Fresh output for the marker experiment: a metal film on silicon, forming a compound with two metal atoms per silicon atom. It is a diffusion-growth model with round numbers, no named material. I expect the ratio $j_M/j_S$ (metal atoms crossing the inert marker downwards per silicon atom crossing upwards) to be about 6, and want to check it to within 10 percent. I can read the marker's position to ±10 Å. How thick a film do I order?

In (b), the two dark red curves don't enter the dotted band together. The upper one comes in later. Why, if the misreading is the same size both ways?

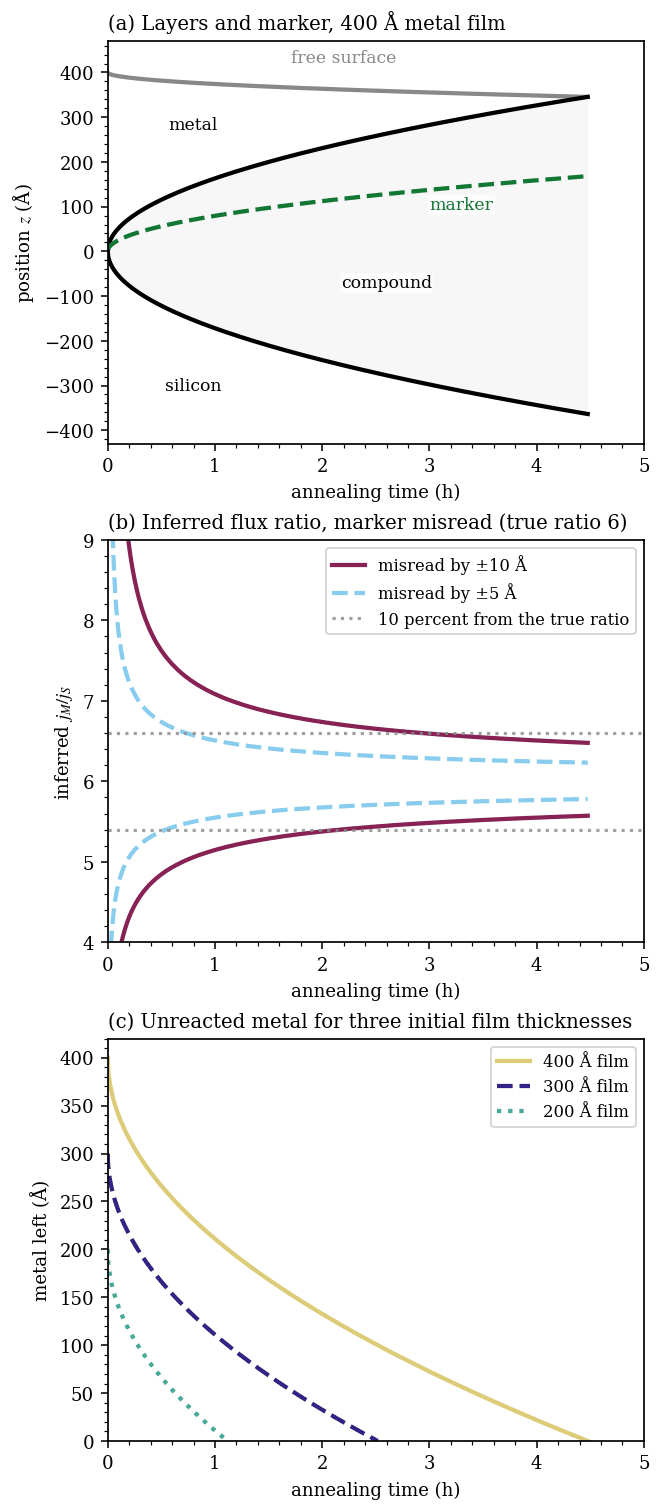

Idea: metal that crosses builds compound below the marker, silicon that crosses builds it above. So the ratio is 2 × (thickness below)/(thickness above). A high reading shrinks the divisor, a low one enlarges it. Taking 10 Å off a divisor changes the answer more than adding 10 Å.

Test at 1 h. The compound in (a) is about 335 Å thick. A true ratio of 6 puts three quarters of it below the marker: 251 Å, with 84 Å above.

- Marker read 10 Å too high: $2\times261/74\approx7.1$
- Marker read 10 Å too low: $2\times241/94\approx5.1$

Both agree with the dark red curves. The high reading is the one to design for.

Now take the time at which the upper dark red curve meets its dotted line, and carry it down to (c). The 300 Å film has already run out, and with no metal left the compound stops growing, so longer annealing won't rescue it. The 400 Å film still has about 75 Å left, so $400-75=325$ Å has been used. Until a film runs out, its starting thickness doesn't affect how fast metal is consumed, so for a ratio of 6 the minimum is 325 Å.

**Order 350 Å**, and anneal until just past that crossing.

What would a better microscope buy? Only the misreading divided by the compound thickness matters. At ±5 Å, half the compound will do, hence half the metal: about 163 Å. Then the 200 Å film is enough, and the anneal takes a quarter of the time.